# Hubbard–Stratonovich derivation of BCS mean-field theory

## 1. Model and conventions

Electrons occupy a sheet of area $A$ with periodic boundary conditions, at temperature $T$ and fixed chemical potential $\mu>0$. Write $\beta=1/k_BT$. Imaginary time $\tau\in[0,\beta]$ has the dimension of inverse energy, so the fermionic Matsubara frequencies $\omega_n=(2n+1)\pi k_BT$, $n\in\mathbb Z$, are energies. Euler's constant is $\gamma$.

**P1 (band).** The model of doped graphene has two valleys, each with a conical conduction band

$$\xi_k=\hbar v|\mathbf k|-\mu .$$

The label $k$ comprises the valley and the wave vector $\mathbf k$ measured from its centre. The label $-k$ denotes the time-reversed state in the opposite valley, so $\xi_{-k}=\xi_k$. Adding a wave vector $q$ to a label leaves the valley unchanged.

**P2 (contact attraction).** Pairs of opposite spin and opposite valley scatter with a momentum-independent matrix element $-V/A$. The constant $V>0$ has the dimension energy times area. The attraction acts within the shell $|\xi_k|<W$, where $W<\mu$, so the shell lies inside the conduction band.

States outside the shell are free and contribute a factor to the partition function that is independent of the pairing. We drop it. All sums over $k$ run over the shell, and

$$H-\mu\hat N=\sum_{k\sigma}\xi_k\,c^\dagger_{k\sigma}c_{k\sigma}-\frac VA\sum_q B_q^\dagger B_q,\qquad B_q=\sum_k c_{-k+q\downarrow}\,c_{k\uparrow}. \tag{1}$$

The operator $B_q$ removes a pair of total wave vector $q$, with both members in the shell.

Two further premises enter below: the saddle-point approximation (P3, Section 4) and the limit $W\gg k_BT$ (P4, Section 6).

## 2. Decoupling the Cooper channel

In the coherent-state representation the grand partition function is an integral over Grassmann fields, antiperiodic in $\tau$:

$$Z=\int\mathcal D(\bar c,c)\,e^{-S[\bar c,c]},\qquad S[\bar c,c]=\int_0^\beta d\tau\Big[\sum_{k\sigma}\bar c_{k\sigma}(\partial_\tau+\xi_k)c_{k\sigma}-\frac VA\sum_q\bar B_qB_q\Big], \tag{2}$$

with $\bar B_q=\sum_k\bar c_{k\uparrow}\bar c_{-k+q\downarrow}$.

The quartic term is removed by a Gaussian identity. For $\alpha>0$, a complex variable $\Delta=x+iy$ and independent commuting quantities $\eta,\bar\eta$,

$$\frac\alpha\pi\int dx\,dy\;e^{-\alpha|\Delta|^2+\Delta^*\eta+\Delta\bar\eta}=e^{\bar\eta\eta/\alpha}. \tag{3}$$

To prove it, write the exponent as $-\alpha(x^2+y^2)+x(\eta+\bar\eta)+iy(\bar\eta-\eta)$. The two real Gaussian integrals give $\pi/\alpha$ times the exponential of

$$\frac{(\eta+\bar\eta)^2-(\bar\eta-\eta)^2}{4\alpha}=\frac{\bar\eta\eta}{\alpha}.$$

The identity holds order by order in $\eta$ and $\bar\eta$. It therefore applies to $B_q$ and $\bar B_q$, which are even in the Grassmann fields and commute.

Cut $[0,\beta]$ into slices of length $\delta\tau$. For each slice and each $q$ use (3) with

$$\alpha=\frac{A\,\delta\tau}{V},\qquad \eta=\delta\tau\,B_q,\qquad \bar\eta=\delta\tau\,\bar B_q .$$

The right side becomes $\exp[\delta\tau\,(V/A)\bar B_qB_q]$, the interaction factor in $e^{-S}$. The condition $\alpha>0$ is met because the interaction is attractive. Absorbing the factors $\alpha/\pi$ into the measure gives $Z=\int\mathcal D(\Delta^*,\Delta)\,\mathcal D(\bar c,c)\,e^{-S[\bar c,c,\Delta]}$, with

$$S[\bar c,c,\Delta]=\int_0^\beta d\tau\Big[\frac AV\sum_q|\Delta_q|^2+\sum_{k\sigma}\bar c_{k\sigma}(\partial_\tau+\xi_k)c_{k\sigma}-\sum_q\big(\Delta_q^*B_q+\Delta_q\bar B_q\big)\Big]. \tag{4}$$

The field $\Delta_q(\tau)$ is an energy. It is periodic in $\tau$, as is the bilinear $B_q$ to which it couples. With $\Delta(\mathbf r,\tau)=\sum_q\Delta_q(\tau)e^{i\mathbf q\cdot\mathbf r}$, Parseval's theorem gives $A\sum_q|\Delta_q|^2=\int d^2r\,|\Delta|^2$.

## 3. Nambu space and the effective action

Define the spinors

$$\Psi_k=\begin{pmatrix}c_{k\uparrow}\\ \bar c_{-k\downarrow}\end{pmatrix},\qquad \bar\Psi_k=\big(\bar c_{k\uparrow},\;c_{-k\downarrow}\big).$$

The spin-down term must be reordered. Anticommuting the fields changes the sign of both of its parts. Integration by parts changes the sign of the derivative once more, and the boundary term vanishes because a product of two antiperiodic fields is periodic:

$$\int_0^\beta d\tau\;\bar c_{-k\downarrow}(\partial_\tau+\xi_k)c_{-k\downarrow}=\int_0^\beta d\tau\;c_{-k\downarrow}(\partial_\tau-\xi_k)\bar c_{-k\downarrow}.$$

Set $q=k-k'$ in the pair terms. The fermionic part of (4) is then $\int d\tau\sum_{kk'}\bar\Psi_k(-G^{-1})_{kk'}\Psi_{k'}$, where, for $k$ and $k'$ in the same valley,

$$(-G^{-1})_{kk'}=\begin{pmatrix}(\partial_\tau+\xi_k)\,\delta_{kk'}&-\Delta_{k-k'}\\ -\Delta^*_{k'-k}&(\partial_\tau-\xi_k)\,\delta_{kk'}\end{pmatrix}. \tag{5}$$

Elements between different valleys vanish. The Grassmann Gaussian integral of $e^{-\bar\Psi M\Psi}$ is $\det M=e^{\operatorname{Tr}\ln M}$. Hence $Z=\int\mathcal D(\Delta^*,\Delta)\,e^{-S[\Delta]}$ with

$$\boxed{S[\Delta]=\int_0^\beta d\tau\int d^2r\,\frac{|\Delta(\mathbf r,\tau)|^2}{V}-\operatorname{Tr}\ln(-G^{-1})} \tag{6}$$

The trace runs over time, $k$ and the Nambu index. No approximation has been made in passing from (1) to (6).

The continuum determinant needs a normalisation. At $\Delta=0$, where $G=G_0$, the fermion integral must equal the free partition function

$$Z_0=\prod_k\big(1+e^{-\beta\xi_k}\big)^2 .$$

Let $\hat\Delta=G^{-1}-G_0^{-1}$, the off-diagonal part of $G^{-1}$. Dividing the determinant by its value at $\Delta=0$ gives

$$\operatorname{Tr}\ln(-G^{-1})=\ln Z_0+\operatorname{Tr}\ln\big(1+G_0\hat\Delta\big). \tag{7}$$

Odd powers of $G_0\hat\Delta$ are off-diagonal in Nambu space and have zero trace. Each remaining term contains at least two propagators, so its fermionic frequency sum converges without a convergence factor. The equal-time ordering of the fields is thus accounted for by $Z_0$.

## 4. The static uniform saddle

Differentiate the logarithm of the fermion integral of (4) with respect to $\Delta_q^*(\tau)$. The action (6) is stationary when

$$\Delta_q(\tau)=\frac VA\,\langle B_q(\tau)\rangle_\Delta , \tag{8}$$

where the average is taken with the quadratic action in the given field.

Try $\Delta_q(\tau)=\Delta\,\delta_{q0}$. The quadratic action then conserves momentum and is invariant under time translation. Consequently $\langle B_q\rangle_\Delta$ vanishes for $q\ne0$ and is independent of $\tau$ for $q=0$. All components of (8) but the static uniform one are satisfied identically, so a stationary point among constant fields is a stationary point of the full action.

**P3 (mean field).** The integral over $\Delta(\mathbf r,\tau)$ is replaced by its integrand at the constant field of least action. The grand potential is then the minimum of $\Omega(\Delta)=k_BT\,S[\Delta]$.

For a constant field, (5) is diagonal in $k$ and in frequency. Modes $e^{-i\omega_n\tau}$ turn $\partial_\tau$ into $-i\omega_n$, and each block has the determinant

$$\det\begin{pmatrix}-i\omega_n+\xi_k&-\Delta\\-\Delta^*&-i\omega_n-\xi_k\end{pmatrix}=-(\omega_n^2+E_k^2),\qquad E_k=\sqrt{\xi_k^2+|\Delta|^2}.$$

With the normal-state potential $\Omega_N=-k_BT\ln Z_0$, equations (6) and (7) give

$$\Omega(\Delta)=\Omega_N+\frac{A|\Delta|^2}{V}-k_BT\sum_{k,n}\ln\frac{\omega_n^2+E_k^2}{\omega_n^2+\xi_k^2}. \tag{9}$$

The phase of $\Delta$ has dropped out. The condition $\partial\Omega/\partial\Delta^*=0$ is solved by $\Delta=0$ and by any solution of the gap equation

$$\boxed{\frac1V=\frac{k_BT}{A}\sum_{k,n}\frac1{\omega_n^2+E_k^2}} \tag{10}$$

## 5. Frequency sums and the grand potential

Euler's product $\cosh z=\prod_{n\ge0}\big[1+4z^2/((2n+1)^2\pi^2)\big]$, taken at $z=\beta E/2$ and squared to include negative $n$, reads

$$\prod_{n\in\mathbb Z}\Big(1+\frac{E^2}{\omega_n^2}\Big)=\cosh^2\frac{\beta E}{2}.$$

The ratio of two such products, and the logarithmic derivative with respect to $E^2$, give the two sums needed:

$$\sum_n\ln\frac{\omega_n^2+E^2}{\omega_n^2+\xi^2}=2\ln\frac{\cosh(\beta E/2)}{\cosh(\beta\xi/2)},\qquad k_BT\sum_n\frac1{\omega_n^2+E^2}=\frac{\tanh(\beta E/2)}{2E}. \tag{11}$$

Each $k$ contributes to $Z_0$ the factor $(1+e^{-\beta\xi})^2=4e^{-\beta\xi}\cosh^2(\beta\xi/2)$. Multiplying by the squared ratio of hyperbolic cosines from (11) turns it into

$$4e^{-\beta\xi}\cosh^2\frac{\beta E}{2}=e^{-\beta(\xi-E)}\big(1+e^{-\beta E}\big)^2 .$$

Take $-k_BT$ times the logarithm and sum over $k$:

$$\boxed{\Omega(\Delta)=\frac{A|\Delta|^2}{V}+\sum_k(\xi_k-E_k)-2k_BT\sum_k\ln\big(1+e^{-\beta E_k}\big)} \tag{12}$$

The factor for one $k$ is the partition function of four levels, $\xi-E$, $\xi$, $\xi$ and $\xi+E$. These are a ground level $\xi-E$ and the states reached by filling two fermionic quasiparticle modes of energy $E$ each.

From (9) and (11),

$$\frac1A\frac{\partial\Omega}{\partial|\Delta|^2}=\frac1V-\frac1A\sum_k\frac{\tanh(\beta E_k/2)}{2E_k}. \tag{13}$$

Every term of the sum in (10) decreases with $|\Delta|^2$. The slope (13) therefore increases strictly, and it tends to $1/V>0$ at large $|\Delta|$. There are two cases:

- If the slope at $\Delta=0$ is non-negative, the minimum is the normal state.
- If it is negative, the gap equation has one root $|\Delta|>0$, and this root is the minimum.

## 6. Linear density of states and the transition temperature

Per spin and per area, the two valleys hold $2\pi|\mathbf k|^2/(2\pi)^2$ conduction-band states with wave number below $|\mathbf k|=(\mu+\xi)/\hbar v$. Differentiating with respect to $\xi$ gives

$$N(\xi)=N_0\Big(1+\frac\xi\mu\Big),\qquad N_0=\frac{\mu}{\pi\hbar^2v^2}. \tag{14}$$

Thus $N_0$ is the Fermi-level density of states **per spin**, with both valleys included, and $A^{-1}\sum_k\to\int_{-W}^{W}N(\xi)\,d\xi$ for a large sheet.

The summands in (9) and (10) are even in $\xi$, and the shell is symmetric. The term $\xi/\mu$ in (14) therefore integrates to zero for any $W<\mu$. Define the pairing potential per area $f=(\Omega-\Omega_N)/A$ and the coupling $\lambda=N_0V$. Then

$$f=\frac{|\Delta|^2}{V}-4N_0k_BT\int_0^Wd\xi\,\ln\frac{\cosh(\beta E/2)}{\cosh(\beta\xi/2)}, \tag{15}$$

and the gap equation becomes

$$\frac1\lambda=\int_0^Wd\xi\,\frac{\tanh(\beta E/2)}{E}. \tag{16}$$

**Transition temperature.** At $\Delta=0$ the right side of (16) is

$$J(X)=\int_0^X\frac{\tanh x}{x}\,dx,\qquad X=\frac{W}{2k_BT}.$$

This function rises monotonically from zero to infinity. For each $\lambda>0$ there is thus one temperature $T_c$ with $J(X_c)=1/\lambda$. The slope (13) at $\Delta=0$ is negative for $T<T_c$, so $T_c$ is the mean-field transition temperature.

Integrate by parts and use the standard integral $\int_0^\infty\ln x\,\operatorname{sech}^2x\,dx=\ln(\pi/4)-\gamma$. This shows that $J(X)-\ln X\to\ln(4e^\gamma/\pi)$ at large $X$. Integrating the derivative of $J(X)-\ln X$ back from infinity gives

$$J(X)=\ln\frac{4e^\gamma X}{\pi}+r(X),\qquad r(X)=\int_X^\infty\frac{1-\tanh x}{x}\,dx . \tag{17}$$

Since $1-\tanh x<2e^{-2x}$, the remainder obeys $0<r(X)<e^{-2X}/X$.

**P4 (wide shell).** We take $W\gg k_BT$ and $W\gg k_BT_c$, and drop $r$. Then

$$k_BT_c=\frac{2e^\gamma}{\pi}\,W\,e^{-1/\lambda}. \tag{18}$$

By (18), the condition on $T_c$ is the weak-coupling condition $e^{-1/\lambda}\ll1$. Doping enters through $\lambda\propto\mu$, so at fixed $V$, $W$ and $v$ we have $d\ln T_c/d\ln\mu=1/\lambda$.

**Zero temperature.** Here (16) reads $1/\lambda=\operatorname{arsinh}(W/\Delta_0)$. The integral term of (15) becomes

$$-2N_0\int_0^W(E-\xi)\,d\xi=-N_0\Big[W\sqrt{W^2+\Delta_0^2}-W^2+\Delta_0^2\operatorname{arsinh}\frac{W}{\Delta_0}\Big].$$

Its last part cancels $\Delta_0^2/V$, leaving

$$\Delta_0=\frac{W}{\sinh(1/\lambda)},\qquad f_0=-N_0W^2\big[\coth(1/\lambda)-1\big]. \tag{19}$$

At weak coupling these reduce to $\Delta_0=\pi e^{-\gamma}k_BT_c$ and $f_0=-N_0\Delta_0^2/2$.

## 7. Expansion in the order parameter

The logarithm in (9) is $\ln(1+u)$ with $u=|\Delta|^2/(\omega_n^2+\xi^2)$. The smallest denominator is $(\pi k_BT)^2$, so the power series converges for all terms when $|\Delta|<\pi k_BT$. Inserting $-\ln(1+u)=-u+u^2/2-\dots$ gives

$$f=a|\Delta|^2+b|\Delta|^4+\dots$$

**Quadratic term.** Use (11), replace $1/V$ by $N_0J(X_c)$, and apply (17) under P4:

$$a=\frac1V-N_0k_BT\sum_n\int_{-W}^{W}\frac{d\xi}{\omega_n^2+\xi^2}=N_0\big[J(X_c)-J(X)\big]\;\to\;N_0\ln\frac{T}{T_c}.$$

**Quartic term.** The coefficient is

$$b=\frac{N_0k_BT}{2}\sum_n\int_{-W}^{W}\frac{d\xi}{(\omega_n^2+\xi^2)^2}.$$

Under P4 extend the integral to the whole real line, where it equals $\pi/(2|\omega_n|^3)$. Removing the even integers from the zeta series gives $\sum_{n\ge0}(2n+1)^{-s}=(1-2^{-s})\zeta(s)$. Positive and negative frequencies contribute equally, so

$$b\to\frac{\pi N_0k_BT}{4}\cdot\frac{2}{(\pi k_BT)^3}\cdot\frac78\,\zeta(3)=\frac{7\zeta(3)\,N_0}{16\pi^2(k_BT)^2}.$$

To bound the part added by the extension, differentiate the second sum in (11) with respect to $E^2$ and set $E=\xi>0$:

$$k_BT\sum_n\frac1{(\omega_n^2+\xi^2)^2}=\frac{\tanh(\beta\xi/2)}{4\xi^3}-\frac{\beta\operatorname{sech}^2(\beta\xi/2)}{8\xi^2}<\frac1{4\xi^3}.$$

Integration over $|\xi|>W$ shows that the added part is less than $N_0/(8W^2)$.

**Result.**

$$\boxed{\frac{\Omega-\Omega_N}{A}=N_0\left[\ln\frac{T}{T_c}\,|\Delta|^2+\frac{7\zeta(3)}{16\pi^2(k_BT)^2}\,|\Delta|^4\right]+O(|\Delta|^6)} \tag{20}$$

**Remainder.** For $u\ge0$,

$$u-\frac{u^2}{2}\le\ln(1+u)\le u-\frac{u^2}{2}+\frac{u^3}{3}.$$

The cubic term is bounded in the same way as the quartic one was evaluated, now with $\int_{-\infty}^{\infty}d\xi\,(\omega_n^2+\xi^2)^{-3}=3\pi/(8|\omega_n|^5)$. With $a$ and $b$ taken at finite $W$,

$$0\le a|\Delta|^2+b|\Delta|^4-f\le\frac{31\zeta(5)\,N_0}{128\pi^4(k_BT)^4}\,|\Delta|^6 . \tag{21}$$

The quartic polynomial is therefore an upper bound on $f$.

## 8. Thermodynamics near the transition

Below $T_c$ we have $a<0$ and $b>0$. The polynomial in (20) has its minimum at $|\Delta|^2=-a/2b$, with the value $-a^2/4b$. Labelling these by the order of the polynomial,

$$\Delta_4^2=\frac{8\pi^2(k_BT)^2}{7\zeta(3)}\ln\frac{T_c}{T},\qquad f_4=-\frac{4\pi^2N_0(k_BT)^2}{7\zeta(3)}\ln^2\frac{T_c}{T}. \tag{22}$$

The gap vanishes as $(T_c-T)^{1/2}$, and $f_4$ vanishes as $(T_c-T)^2$. The entropy difference per area, $-\partial f_4/\partial T$, is zero at $T_c$, so the transition is continuous.

The heat capacity per area at fixed $\mu$ exceeds that of the normal state by $-T\,\partial^2f/\partial T^2$, with $f$ evaluated at its minimum. The sixth-order term changes that minimum at order $(T_c-T)^3$ and does not contribute at $T_c$. The jump is

$$\delta C=\frac{N_0^2}{2\,b(T_c)\,T_c}=\frac{8\pi^2}{7\zeta(3)}\,N_0k_B^2T_c . \tag{23}$$

**Range of validity.** The action (6) rests on P1 and P2. Equations (10), (12), (15), (16) and (19) use P3 as well. Equations (18), (20), (22) and (23) also use P4. The series behind (20) requires $|\Delta|<\pi k_BT$, and (22) gives the leading behaviour as $T\to T_c$.

## 9. Numerical illustration: a doped graphene model

Take a doping level $\mu$ = 0.5 eV. The assumed model parameters are the velocity $v$ = 10⁶ m/s, the shell half-width $W$ = 0.1 eV and the attraction $V$ = 0.5 eV nm². All results below belong to this model.

The normal state at $T=0$ has $2\int_{-\mu}^0N(\xi)\,d\xi=N_0\mu$ = 1.84 × 10¹³ conduction electrons per cm². The derived scales are:

| Quantity | Equation | Value |
|---|---|---|
| $N_0$ | (14) | 0.367 eV⁻¹ nm⁻² |
| $\lambda=N_0V$ | (14) | 0.184 |
| $k_BT_c$ | (18) | 0.490 meV |
| $T_c$ | (18) | 5.69 K |
| $\Delta_0$ | (19) | 0.864 meV |
| $\Delta_0/k_BT_c$ | (18), (19) | 1.76 |
| $f_0$ | (19) | −2.20 × 10⁻⁸ J m⁻² |
| $\delta C$ | (23) | 2.33 × 10⁻⁸ J m⁻² K⁻¹ |

Premise P4 is met, since $W/k_BT_c$ = 204. At $T_c$ the bound $N_0/(8W^2)$ on the cutoff correction to $b$ is a fraction 5.6 × 10⁻⁵ of $b$.

At finite temperature, solve (16) numerically for $|\Delta|$, insert the root in (15), and compare with the quartic results (22). The potentials are given in units of $f_*=N_0(k_BT_c)^2$ = 1.41 × 10⁻⁸ J m⁻².

| $T/T_c$ | Gap from (16), meV | $\Delta_4$, meV | $f/f_*$ from (15) | $f_4/f_*$ |
|---|---|---|---|---|
| 0.99 | 0.1495 | 0.1490 | −4.666 × 10⁻⁴ | −4.645 × 10⁻⁴ |
| 0.9 | 0.4549 | 0.4384 | −0.04430 | −0.04219 |
| 0.7 | 0.7162 | 0.6274 | −0.3483 | −0.2925 |

In each row $|\Delta|<\pi k_BT$, so the series converges, and $f<f_4<0$, in agreement with (21). The quartic gap falls short of the root of (16) by 0.35 % at $T/T_c$ = 0.99 and by 12 % at $T/T_c$ = 0.7.

The root of (16) and the quartic gap $\Delta_4$ share the same square-root onset at $T_c$, as their plot against $T/T_c$ at $\lambda$ = 0.184 and $W$ = 0.1 eV shows. On cooling, the root rises steadily and levels off at $\Delta_0$ = 0.864 meV. The quartic gap instead passes through a maximum at $T/T_c$ = 0.61 and falls towards zero, an artefact of using (22) far from the transition.

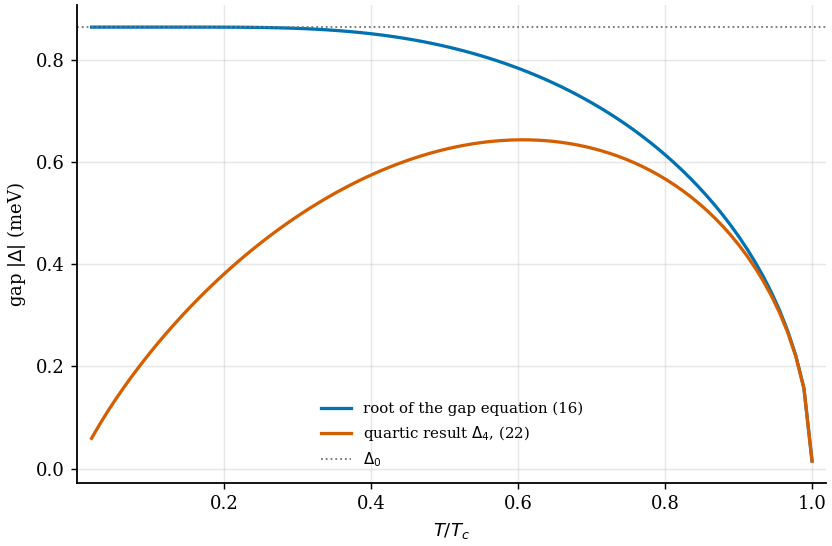

